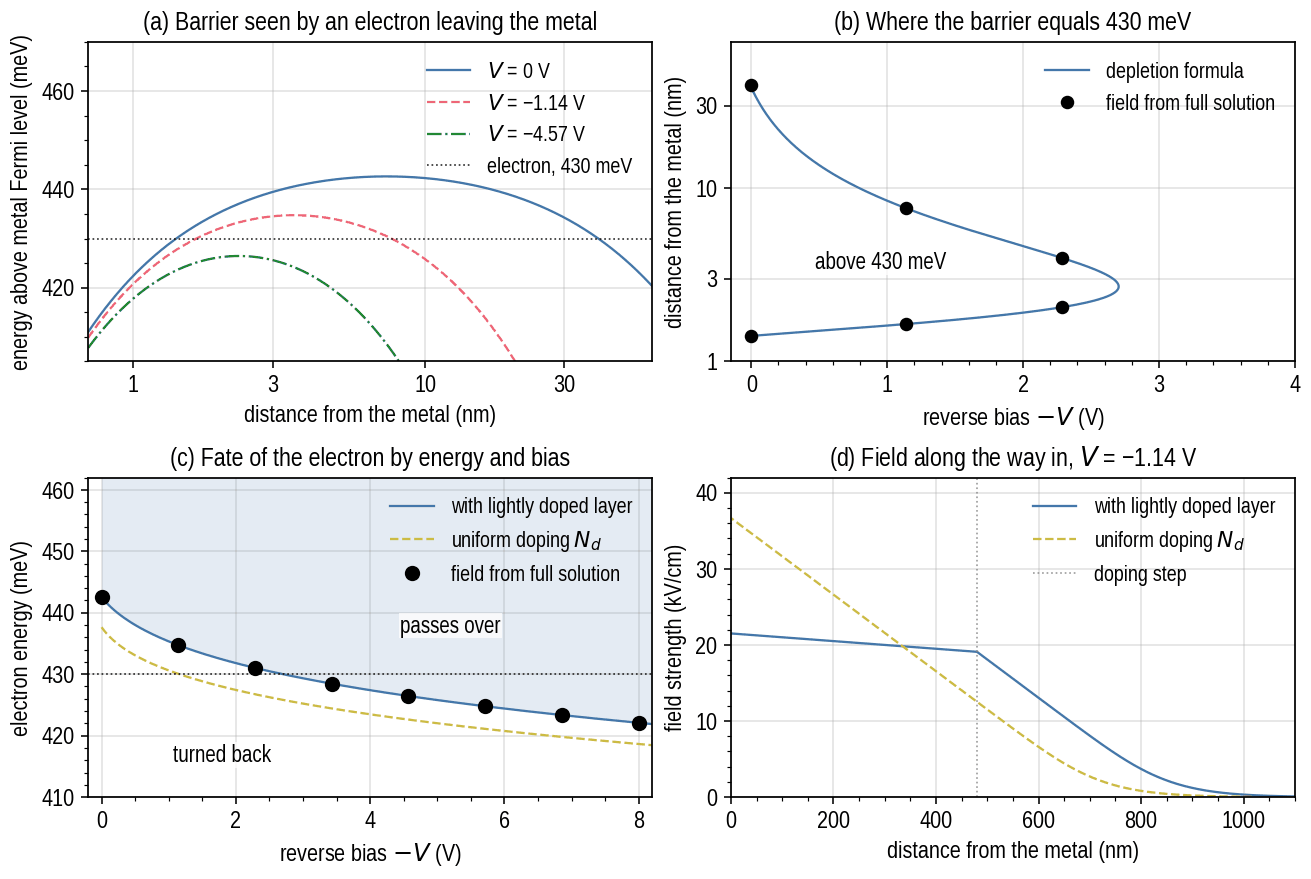

Following one electron: 430 meV, heading straight out of the metal into a made-up n-type semiconductor. Treated classically, so no tunnelling.

In (b), its two turning points close up with reverse bias and meet at the nose of the curve. From there on it gets over. What sets that spot?

Without the image force, the barrier at the metal would be 450 meV, so 20 meV must go. Two terms lower it: the image force by $27/d$ (meV, $d$ in nm) and the field by $eFd$. Their product doesn't depend on $d$, so their sum is smallest, and the barrier highest, where they are equal. That means 10 meV each:

$d = 27/10 = 2.7$ nm

The nose agrees. The field needed there:

$F = 10\ \text{mV}/2.7\ \text{nm} \approx 37$ kV/cm

Now (d), at the metal. The dashed uniform-doping line starts almost exactly at this value; the solid one starts far below. So at 1.14 V uniform doping should just about release my electron, and the lightly doped layer should still hold it. Check in (c): find where each curve cuts the dotted line.

It works. The layer has few donors, so the voltage drop spreads deeper and the field at the metal is weaker. A doping step 480 nm away decides what happens at 2.7 nm.

Timing: the run behind this needed 0.099 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
